Spin-orbit-torque velocity of a chiral Néel wall: limits and scaling

Student: The velocity of a chiral wall under spin-orbit torque is quoted as

|v| = (π/2) γ₀ Δ |H_SL| / √(α² + (H_SL/H_D)²).

I distrust it. A stronger torque should give a faster wall, yet this expression saturates. Where does the ceiling come from?

Lecturer: From the angle of the wall moment. Let us derive it. The track runs along x and the film normal is z. The magnetization direction is m = (sin θ cos φ, sin θ sin φ, cos θ), with a rigid profile centred at q:

cos θ = −tanh((x − q)/Δ), sin θ = 1/cosh((x − q)/Δ).

The left domain points up and the right one down. The width Δ is fixed and φ is uniform; φ = 0 is a Néel wall and φ = π/2 a Bloch wall. There is no applied field, pinning or field-like torque. The dynamics is

∂m/∂t = −γ₀ m × H + α m × ∂m/∂t,

with γ₀ > 0, α > 0, and H in A/m. The damping-like torque enters through the effective field H_SL m × ŷ.

Student: And the chiral exchange?

Lecturer: Its energy density is D(m_z ∂m_x/∂x − m_x ∂m_z/∂x). For our profile this is D cos φ ∂θ/∂x. Integrated across the wall, it gives πD cos φ per wall area. I take D < 0, so φ = 0 is the rest state, and define H_D = |D|/(μ₀M_sΔ) > 0.

Now project the θ and φ components of the dynamics on the profile with weight sin θ. The integrals needed are ∫sin²θ dx = 2Δ and ∫sin θ dx = πΔ. The θ component gives

dq/dt = αΔ dφ/dt + (π/2) γ₀ΔH_D sin φ. (1)

The φ component gives

dφ/dt + (α/Δ) dq/dt = (π/2) γ₀H_SL cos φ. (2)

The torque term in (2) comes from the θ component of m × ŷ, which is −cos φ. Its φ component, cos θ sin φ, is odd across the wall when weighted with sin θ, so it drops out of (1).

Student: So the torque pushes with cos φ, while the chiral exchange sets the speed through sin φ.

Lecturer: Yes. Take H_SL > 0; reversing its sign reverses φ and v. In steady motion dφ/dt = 0, and the two equations become

v = (π/2) γ₀ΔH_D sin φ = (π/2)(γ₀Δ/α) H_SL cos φ.

Hence tan φ = H_SL/(αH_D). Call this ratio u. With φ between 0 and π/2, sin φ = u/√(1 + u²), so

v = v_max u/√(1 + u²), v_max = (π/2) γ₀ΔH_D = (π/2) γ₀|D|/(μ₀M_s). (3)

Inserting u returns your formula. The ceiling is the largest value of sin φ.

DIMENSIONAL ANALYSIS

Student: Could dimensional analysis have told us that much?

Lecturer: Part of it. The list is v, γ₀, Δ, H_SL, H_D and α: six quantities built from metre, second and ampere. Three independent dimensions leave three dimensionless groups, so

v = γ₀ΔH_D F(H_SL/H_D, α).

Dimensions alone leave a function of two variables. The steady equations reduce it to one, because H_SL and α enter them through the ratio H_SL/α.

Student: Then damping and torque are interchangeable?

Lecturer: In the steady velocity, yes. In the approach to it, no. Eliminate dq/dt from (1) and (2):

(1 + α²) dφ/dt = (π/2) γ₀(H_SL cos φ − αH_D sin φ)
= (π/2) γ₀ √(H_SL² + α²H_D²) sin(φ* − φ),

where tan φ* = u. A small deviation from φ* decays with time constant

τ = (1 + α²) / [(π/2) γ₀ √(H_SL² + α²H_D²)]. (4)

Halving both H_SL and α leaves u and v unchanged but changes τ.

Student: Does the wall start to precess at high drive, as a field-driven wall can?

Lecturer: Not within these premises. The right-hand side has a stable zero at φ* for every finite H_SL, so a wall starting at φ = 0 turns monotonically to φ* and stays there.

SMALL AND LARGE u

Student: Give me the limits with their corrections, not just the asymptotes.

Lecturer: Expand (3) on each side:

u → 0: v = (π/2)(γ₀Δ/α) H_SL [1 − u²/2 + …]
u → ∞: v = v_max [1 − 1/(2u²) + …]

The first is the mobility regime, where the moment stays near the Néel direction. The second is the saturated regime, where it approaches the Bloch direction. The asymptotes meet at u = 1, that is at H_SL = αH_D. There φ = π/4 and v = v_max/√2.

The full velocity (3) is set against its two asymptotes, the linear law and the constant v_max, in a plot of v/v_max against u on logarithmic axes. In these scaled variables no parameter has to be fixed. The curve follows the linear law at small u, bends over below the corner where the asymptotes meet, and approaches the ceiling at large u.

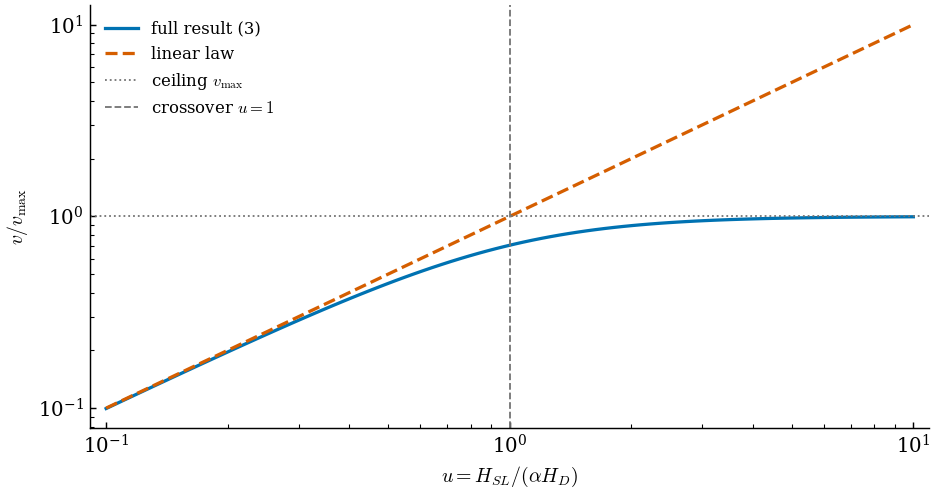

Student: "Small" and "large" are vague. When may I use a straight line?

Lecturer: The function (1 + s)^(−1/2) is convex, so it lies on or above its tangent 1 − s/2. With s = u², v lies below the linear law by at most the fraction u²/2. With s = 1/u², it lies below v_max by at most the fraction 1/(2u²). For a tolerance ε, the linear law therefore suffices for u ≤ √(2ε), and the constant v_max for u ≥ 1/√(2ε). The window between them spans a factor 1/(2ε) in drive. For ε = 5 % that factor is 10.

Student: Now let α go to zero. The mobility diverges, so the speed should too.

Lecturer: At fixed H_SL, lowering α raises u and takes you out of the mobility regime. The velocity tends to v_max, with a fractional shortfall α²H_D²/(2H_SL²). The order of limits matters:

α → 0 first, then H_SL → 0: v → v_max.
H_SL → 0 first, then α → 0: v → 0.

Equation (4) shows what the first order costs. At α = 0, τ = 1/[(π/2)γ₀H_SL], which diverges as H_SL → 0. The wall reaches v_max, but after an ever longer wait.

FROM FIELDS TO CURRENT AND LAYERS

Student: I control a current density J, not H_SL.

Lecturer: Let the heavy metal have spin Hall angle θ_SH, and let the ferromagnet of thickness t absorb the whole spin current. The angular momentum arriving per area and time is ħ|θ_SH|J/(2e), with J > 0 the magnitude. Equate it to the torque per area μ₀M_s t H_SL:

H_SL = ħ|θ_SH|J/(2eμ₀M_s t).

Then

u = J/J×, J× = 2e t α|D|/(ħ|θ_SH|Δ). (5)

The magnetization M_s has cancelled from the crossover current. It remains in v_max.

Student: So what does each parameter do?

Lecturer: Vary one at a time and hold the others in (3) and (5) fixed.

J or |θ_SH|: v grows linearly when small, with fractional correction −u²/2. It saturates when large, with correction −1/(2u²).

α: for small α, v → v_max with a shortfall proportional to α². For large α, v falls as 1/α, with a fractional correction proportional to 1/α².

|D|: for small |D|, u is large and v is proportional to |D|, with a fractional correction proportional to D². For large |D|, v tends to the linear law, which does not contain D, with a correction proportional to 1/D².

Δ: for small Δ, v is proportional to Δ, with a fractional correction proportional to Δ². For large Δ, v → v_max, with a correction proportional to 1/Δ².

t: for small t, v → v_max with a shortfall proportional to t². For large t, v falls as 1/t, with a fractional correction proportional to 1/t².

M_s: v is proportional to 1/M_s in both regimes.

The local exponents connect the regimes. From (3), d ln v/d ln J = 1/(1 + u²) = cos² φ and d ln v/d ln|D| = u²/(1 + u²) = sin² φ. They add to 1: whatever sensitivity the drive loses, the chiral exchange gains.

Student: I object to the thickness entry. If the chiral exchange comes from the interface, D itself depends on t.

Lecturer: Then put D = D_s/t with D_s fixed. In (5) the thickness cancels, so J× no longer depends on t, while v_max is proportional to 1/t. At fixed J, Δ and M_s, the velocity is then proportional to 1/t at every drive. The scaling depends on what is held fixed.

NUMBERS FOR A MODEL TRACK

Student: Put in numbers for W/CoFeB/MgO.

Lecturer: I use a model track of that kind, so the results belong to the model. Its assumed parameters are:

M_s = 10⁶ A/m
|D| = 5 × 10⁻⁴ J/m²
Δ = 8 nm
t = 1 nm
α = 0.03
|θ_SH| = 0.3
g = 2, which gives γ₀ = gμ₀μ_B/ħ = 2.21 × 10⁵ m/(A s)

The derived scales are:

H_D = 4.97 × 10⁴ A/m
αH_D = 1490 A/m, the crossover field
J× = 1.90 × 10¹⁰ A/m², the crossover current density
v_max = 138 m/s

Four chosen current densities then give:

J (A/m²) | u | φ (degrees) | v (m/s)
2 × 10⁹ | 0.105 | 6.01 | 14.5
10¹⁰ | 0.527 | 27.8 | 64.4
5 × 10¹⁰ | 2.63 | 69.2 | 129
2 × 10¹¹ | 10.5 | 84.6 | 138

The first two rows lie below the crossover and the last two above it.

Student: At the third current, which parameter would I have to change to get back to the crossover?

Lecturer: Any one of these, with the rest fixed:

α raised to αu = 0.0790
|D| raised to |D|u = 0.00132 J/m²
Δ reduced to Δ/u = 3.04 nm
t raised to tu = 2.63 nm, at fixed D

Student: But a large spin Hall angle is the whole point of the heavy metal. Surely doubling it doubles the speed?

Lecturer: Doubling |θ_SH| doubles u, so the velocity changes by the factor √(1 + u²)/√(1/4 + u²). In the first row that is 1.97; in the third it is 1.05. What a larger angle does at every drive is lower J×, in proportion to 1/|θ_SH|.

Student: Then I will simply drive harder.

Lecturer: Look at the price. A fraction f of v_max requires u = f/√(1 − f²). For f = 0.9 that means J = 3.92 × 10¹⁰ A/m², and for f = 0.99 it means 1.33 × 10¹¹ A/m². At fixed resistivity the Joule heating per volume scales as J², so the second choice costs 11.6 times the heating of the first.

Student: And how long must a pulse be before the steady formula applies?

Lecturer: Compare it with τ from (4). In the third row τ = 0.686 ns. For vanishing drive it is 1.93 ns. A pulse has to last several τ for the angle to settle.

THE NEGLECTED TRANSVERSE ANISOTROPY

Student: One premise has gone unchallenged. A Néel wall carries magnetic charges, so φ = 0 should cost energy. You set that cost to zero.

Lecturer: Then restore it as an energy density (μ₀M_sH_K/2) m_x², with H_K ≥ 0, and keep Δ fixed. Integrated over the wall it is μ₀M_sH_KΔ cos² φ, which adds −(γ₀ΔH_K/2) sin 2φ to the right-hand side of (1). Equation (2) is unchanged. Dimensional analysis now admits one more group, and the convenient choice is κ = 2H_K/(πH_D). The steady condition becomes

u = tan φ − κ sin φ, v = v_max u cos φ. (6)

For κ < 1 the rest state is still φ = 0. The right-hand side of the first relation then rises monotonically from 0 to infinity on 0 ≤ φ < π/2, so there is one solution in that interval for each u.

To first order in κ, tan φ = u(1 + κ/√(1 + u²)). Substitution in v gives

v = v_max u/√(1 + u²) × [1 − κu²/(1 + u²)^(3/2)]. (7)

Student: So the correction vanishes at both ends, and I may forget it there?

Lecturer: The asymptotes survive, but the approach to the ceiling does not. At large u, (6) gives cos φ ≈ 1/u, and since v/v_max = sin φ (1 − κ cos φ), the shortfall acquires a term κ/u. That decays more slowly than 1/(2u²), and the two are equal at u = 1/(2κ). Beyond this second crossover the transverse anisotropy governs the approach to v_max, however small κ is.

Student: Where is it in the model?

Lecturer: Take an assumed H_K = 2 × 10⁴ A/m. Then κ = 0.256, and the second crossover lies at u = 1.95, or J = 3.71 × 10¹⁰ A/m². The fractional correction in (7) is largest at u = √2, where it equals 2κ/(3√3) = 9.85 %. In the third row, the formula without anisotropy gave 129 m/s. The first-order result (7) gives 119 m/s, and solving (6) numerically gives 119 m/s.

Student: Then I accept the ceiling. Current turns the wall moment, and once it has turned, more current has little left to turn.

Lecturer: And v_max = (π/2)γ₀|D|/(μ₀M_s) says what raises the ceiling: a larger |D| or a smaller M_s. Damping, wall width and spin Hall angle set the current at which you approach it.